Induction time and critical wafer loading of a nitrous-catalysed bath

Premises and notation

I work with a model bath of hydrofluoric and nitric acid in which nitrous acid, HNO₂, oxidises silicon and is regenerated from a product of that oxidation. The reaction scheme and all kinetic constants are assumptions, so each number I obtain belongs to the model bath.

I write c for the molar concentration of HNO₂ in the bulk liquid, V for the liquid volume and A for the exposed silicon area, counting each wetted face. I call A/V the loading. Time t starts when the wafers enter the bath, and c₀ is the value of c at that moment. My premises are these.

(a) The bulk liquid is well mixed. Its temperature, its volume and the area A stay constant.

(b) HF and HNO₃ are in excess, and I treat the rate constants as fixed. In Problem 5 I calculate how much of each acid the etch uses.

(c) Silicon consumes HNO₂ at the rate j = k_s c_s per area. Here c_s is the concentration at the surface, and k_s > 0 has the dimension of a velocity.

(d) The bulk loses HNO₂ at the rate k_d c per volume, with k_d > 0. This loss acts with or without wafers, and it neither uses nor returns HF or HNO₃.

(e) There is no source of HNO₂ besides an initial seed and the regeneration described in Problem 1.

Problem 1. The net gain of one cycle

I assume that silicon dissolves by

Si + 4 HNO₂ + 6 HF → H₂SiF₆ + 4 (NO + H₂O).   (1)

A fraction f of the NO reacts at once, next to the surface, by

2 NO + HNO₃ + H₂O → 3 HNO₂,   (2)

and the rest leaves the bath. What is the net number g of HNO₂ molecules made for each one that the silicon consumes, and when is it positive?

Solution. Reaction (1) turns each HNO₂ into one NO. Reaction (2) turns each captured NO into 3/2 HNO₂. For one molecule consumed I therefore get 3f/2 back, and the net gain is

g = 3f/2 − 1.   (3)

As f runs from 0 to 1, g runs from −1 to 1/2. The gain is positive for f > 2/3, so the surface is a net source when more than two thirds of the NO is captured.

For the overall reaction I note that one silicon atom yields 4f captured NO molecules, which drive reaction (2) a total of 2f times. Adding that to (1) gives

Si + 6 HF + 2f HNO₃ → H₂SiF₆ + (6f − 4) HNO₂ + 4(1 − f) NO + (4 − 2f) H₂O.   (4)

By (3), the coefficient of HNO₂ is four times g. Each side carries 2f nitrogen atoms, 6f oxygen atoms and 6 + 2f hydrogen atoms. From (4) I keep two facts for later: dissolving one mole of silicon uses six moles of HF and 2f moles of HNO₃.

Problem 2. The surface rate in terms of the bulk concentration

A liquid film with mass-transfer coefficient k_m separates the surface from the bulk and carries the outward flux k_m(c_s − c). I take the film to be steady, with no storage and no loss inside it, and I place reaction (2) on its wafer side. How do the net production per area and the etch rate depend on c?

Solution. The surface makes HNO₂ at the net rate g j = g k_s c_s. In a steady film this equals the flux carried away:

g k_s c_s = k_m(c_s − c).

Solving for the surface concentration, I find c_s = c/(1 − g k_s/k_m). For c > 0 this is finite and positive when g k_s < k_m, and I add that inequality to my premises. The consumption per area is then j = k c, with the effective rate constant

k = k_s/(1 − g k_s/k_m), or 1/k = 1/k_s − g/k_m.   (5)

The net production per area is g k c.

I check the sign with f = 0, where g = −1 and the surface is a pure sink. Equation (5) becomes 1/k = 1/k_s + 1/k_m, the sum of the resistances of reaction and transport. For g > 0 the surface is a source, c_s exceeds c, and k exceeds k_s. In the limit k_m → ∞ both cases give k = k_s.

By (1), one silicon atom dissolves for every four HNO₂ molecules consumed. With Ω the molar volume of the solid, each exposed face recedes at the speed

v = Ω k c/4.   (6)

The etch rate is thus proportional to c. A required working rate v₁ defines a working level c₁ = 4v₁/(Ω k).

Problem 3. The critical loading

How does c evolve after the wafers enter, and for which loadings does it grow?

Solution. The bath holds the amount Vc of HNO₂. The wafers add g k c A per unit time, and the volume removes k_d c V. Dividing the balance by the constant V gives

dc/dt = λc, with λ = g k A/V − k_d.   (7)

The derivative of c exp(−λt) vanishes by (7), so that product keeps its initial value, and

c(t) = c₀ exp(λt).   (8)

If c₀ = 0, then c stays zero at any loading: under premise (e) an unseeded bath does not start. If c₀ > 0, then c grows if and only if λ > 0. For g ≤ 0, λ is negative at every loading. For g > 0, which I assume from here on, growth requires

A/V > (A/V)_c = k_d/(g k).   (9)

At the critical loading c stays at c₀, and below it c decays. The seed does not appear in (9), because production and loss are both proportional to c. A larger seed therefore cannot turn a decaying bath into a growing one.

I measure the loading in units of its critical value. For N wafers, each with exposed area a,

x = g k A/(k_d V) = N/N_c, with N_c = k_d V/(g k a).   (10)

In this notation λ = k_d(x − 1), and x is the ratio of net production to loss. The smallest load that gives growth is the first whole number above N_c.

Inserting (5) into (9) gives (A/V)_c = k_d[1/(g k_s) − 1/k_m]. At fixed k_d, g and k_s, a larger k_m raises the critical loading, because it lowers the ratio c_s/c that drives the production.

Problem 4. The induction time

I define the induction time t_ind as the time c needs to rise from c₀ to the working level c₁. What is it for 0 < c₀ < c₁ and x > 1? How does it respond to the seed and to the loading, and how can two timed runs give N_c?

Solution. From (7), dt = dc/(λc). Integrating from c₀ to c₁ gives

t_ind = ln(c₁/c₀)/(g k A/V − k_d) = ln(c₁/c₀)/[k_d(x − 1)].   (11)

The seed enters through a logarithm. Doubling c₀ shortens t_ind by ln 2/λ, which by (8) is the doubling time of the bath, provided that the doubled value is still below c₁.

The loading enters through the denominator. At fixed c₀ and c₁ I differentiate the logarithm of (11) and obtain

∂ ln t_ind/∂ ln A = −x/(x − 1).

The magnitude of this sensitivity exceeds 1 for every x > 1. It tends to 1 for large x, where the induction time becomes inversely proportional to the area. As x falls towards 1, the sensitivity and the induction time both diverge as 1/(x − 1).

For the two runs I put x = N/N_c into (11), which gives t_ind(N − N_c) = N_c ln(c₁/c₀)/k_d. The right side does not depend on N. If loads N′ and N″ take the times t′ and t″, with the same volume, constants, c₀ and c₁, then t′(N′ − N_c) = t″(N″ − N_c). Hence

N_c = (N′t′ − N″t″)/(t′ − t″).

The critical count follows from two loads and two times, without separate values of g, k or k_d.

Problem 5. Silicon and acid used during induction

What depth d does each face lose before the bath reaches c₁? How much acid does this take? If I allow the etch to use at most a fraction ε of the initial HF concentration C_F during induction, which loadings remain?

Solution. By (6), the depth is Ωk/4 times the time integral of c. By (7), c dt = dc/λ, so that integral is (c₁ − c₀)/λ. Writing v₀ = Ω k c₀/4 for the initial etch rate, I get

d = Ω k (c₁ − c₀)/(4λ) = (v₁ − v₀)/λ.   (12a)

As the seed is made smaller, t_ind grows without bound, but d stays below v₁/λ. The added time is spent at low concentration, where little silicon dissolves.

For a subcritical bath, λ < 0, I integrate v₀ exp(λt) over all t > 0. The total depth is finite and equals v₀/|λ|, so a longer immersion cannot take the etch beyond it.

Returning to x > 1, the amount of silicon dissolved during induction is A d/Ω. By (4), the HF concentration falls by ΔC_F = 6(A d/Ω)/V. I insert (12a) and use kA/V = k_d x/g together with λ = k_d(x − 1):

ΔC_F = (3/2)[(c₁ − c₀)/g] · x/(x − 1).   (12b)

The etch uses 2f moles of HNO₃ for every six moles of HF, so it lowers the HNO₃ concentration by f ΔC_F/3.

Expression (12b) diverges as x falls towards 1. For any finite supply of acid there is therefore a range of loadings just above the critical one in which (11) would call for more HF than the bath contains, in conflict with premise (b). I make that premise quantitative by requiring ΔC_F ≤ εC_F. With the abbreviation B = (3/2)(c₁ − c₀)/(gεC_F), the requirement reads Bx ≤ x − 1. It has no solution with x > 1 if B ≥ 1. For B < 1 it gives

x ≥ 1/(1 − B).   (12c)

Condition (9) decides whether c grows. The stricter condition (12c) decides whether it reaches c₁ within my allowance of acid.

Problem 6. Seeding with nitrite and waiting before loading

A fresh bath contains no HNO₂. I add a mass m of sodium nitrite, of molar mass M, and assume that it dissolves and converts at once and completely by

NaNO₂ + HNO₃ → HNO₂ + NaNO₃,

with no change in V or in the rate constants. The wafers enter after a wait t_w. What is the induction time, and what mass gives a chosen induction time t*?

Solution. Each formula unit gives one HNO₂, so the concentration just after dosing is c_seed = m/(MV). During the wait no silicon is present. Equation (7) applies with A = 0, and the seed decays at the rate k_d:

c₀ = [m/(MV)] exp(−k_d t_w).

Substituting this into (11), for x > 1 and c₀ < c₁, I find

t_ind = [ln(c₁MV/m) + k_d t_w]/[k_d(x − 1)].

The wait contributes t_w/(x − 1) to the induction time, in addition to the time t_w itself. This contribution is longer than the wait for 1 < x < 2 and shorter than the wait for x > 2.

To reach c₁ at the time t* after loading, I need c₀ exp(λt*) = c₁. With c₀ as above, the required mass is

m* = M V c₁ exp(k_d t_w − λt*).

Setting t* = 0 gives the mass M V c₁ exp(k_d t_w), for which the wafers meet the working level on entry. By (8), the bath then stays at or above that level if x ≥ 1 and falls below it if x < 1.

Problem 7. Seeding a fresh bath with sodium nitrite

A fresh bath of volume 0.02 m³ contains 5000 mol/m³ of HF and 8000 mol/m³ of HNO₃. I seed it with 2 g of NaNO₂, of formula mass 69.0 amu, and load it 120 s later. The wafers have a diameter D of 200 mm. Both faces are exposed, and I leave the rim out of the area. A full load is 25 wafers. The working etch rate is 20 nm/s, and my HF allowance ε is 10 %.

For the model I assume f = 0.8, k_s = 0.02 cm/s, k_m = 0.01 cm/s, k_d = 0.002 s⁻¹ and an atom density of the solid n = 5 × 10²² cm⁻³.

I want the critical load, the induction time of a full load, the behaviour of partial loads, the seed that brings a full load to the working rate in 300 s, and the outcome for a small load of 5 wafers.

Solution. I begin with the constants. Equation (3) gives g = 0.200. The ratio g k_s/k_m is 0.400, below 1 as Problem 2 requires, and (5) gives k = 0.0333 cm/s. The molar volume is Ω = N_A/n = 12.0 cm³/mol, with N_A the Avogadro constant. By (6), the working level is c₁ = 19.9 mol/m³.

Critical load. From (9),

(A/V)_c = k_d/(g k) = 30 m⁻¹.

This bath therefore needs more than 0.600 m² of exposed silicon. One wafer offers a = πD²/2 = 0.0628 m², so N_c = 9.55. The concentration grows for loads of 10 wafers or more.

Seed. The dose gives c_seed = 1.45 mol/m³. A fraction 0.787 of it survives the wait, which leaves c₀ = 1.14 mol/m³. The wafers start etching at v₀ = 1.14 nm/s. The concentration has to rise by a factor of 17.5, and ln(c₁/c₀) = 2.86.

Full load. The loading is A/V = 78.5 m⁻¹, so x = 2.62 and λ = 0.00324 s⁻¹. The formula for t_ind in Problem 6 gives

t_ind = 884 s.

Of this time, 74.2 s is due to the decay of the seed during the wait. That is less than the wait itself, since x > 2. Doubling the seed would save 214 s. The sensitivity of ln t_ind to ln A has the magnitude 1.62.

By (12a), each face loses 5.83 µm during induction. By (12b), the HF concentration falls by 228 mol/m³, or 4.56 %. The etch and the conversion of the seed together use 0.778 % of the HNO₃. Both fractions are within ε.

Partial loads. With this seed B = 0.282, and (12c) requires x ≥ 1.39. The smallest load that meets the HF allowance is 14 wafers. Equations (11), (12a) and (12b) give the following values.

N | x | t_ind (s) | d (µm) | HF used (%)
14 | 1.47 | 3070 | 20.2 | 8.86
17 | 1.78 | 1830 | 12.1 | 6.43
20 | 2.09 | 1310 | 8.61 | 5.39
25 | 2.62 | 884 | 5.83 | 4.56

Removing wafers lengthens the induction, deepens the etch on each remaining face and increases the total HF used before the working level is reached. Putting the first and last rows into the two-run formula of Problem 4 returns N_c = 9.55.

A load of 10 wafers satisfies (9), with x = 1.05, but (12b) would have it use 62.5 % of the HF. That exceeds my allowance, so I assign it no induction time from (11).

The number of wafers N varies in the plot of (11), while I hold c₀ = 1.14 mol/m³ and c₁ = 19.9 mol/m³ fixed. The induction time lies above its large-load form ln(c₁/c₀)/(k_d x), which is inversely proportional to the area, and it rises ever more steeply as N falls towards N_c = 9.55. To the left of the line at N = 13.3, where (12c) holds with equality, the etch would use more than 10 % of the HF, so that part of the curve is only formal.

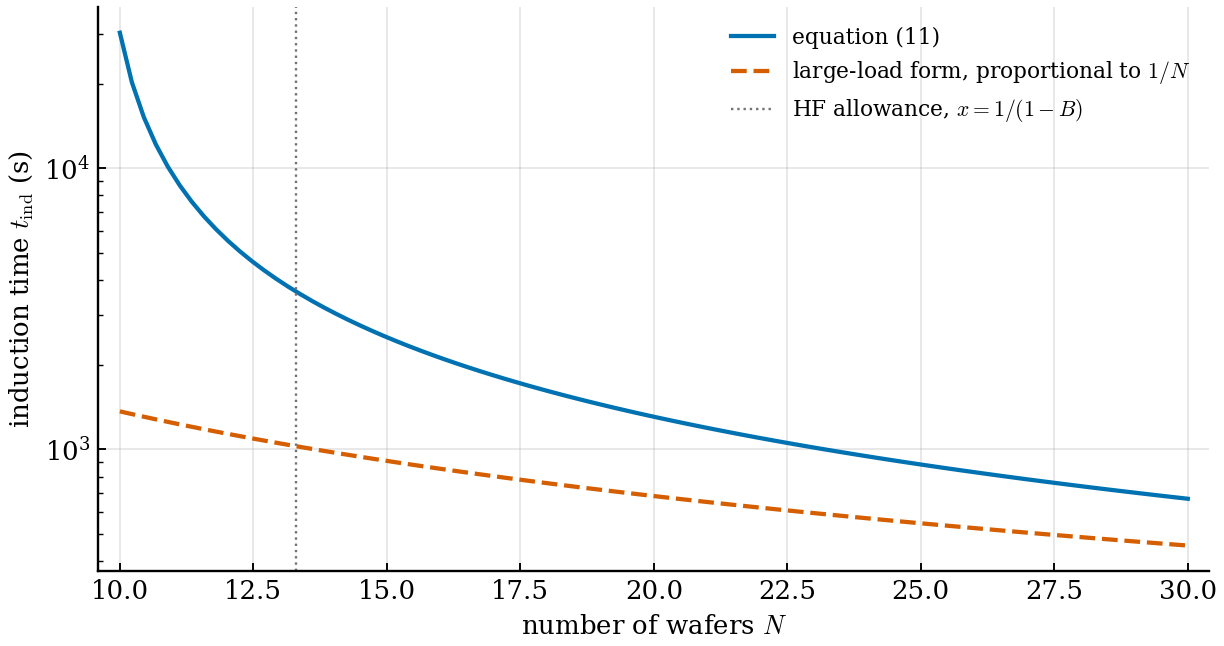

Seed for a chosen time. For the full load, the same wait and t* = 300 s, the mass formula of Problem 6 gives m* = 13.2 g of NaNO₂. To have the working rate on entry I would need 35.0 g.

Small load. With 5 wafers, x = 0.524 and λ = −9.53 × 10⁻⁴ s⁻¹. The concentration halves every 727 s, and the depth etched from each face approaches v₀/|λ| = 1.20 µm. Since c starts below c₁ and decreases, this load never reaches the working rate. At unchanged rate constants, (9) makes it grow if I reduce the volume below g k A/k_d = 0.0105 m³. If I keep the volume instead, I need 5 additional bare wafers of the same size for growth, and 9 additional wafers to reach the working rate within the HF allowance, which then takes 3070 s.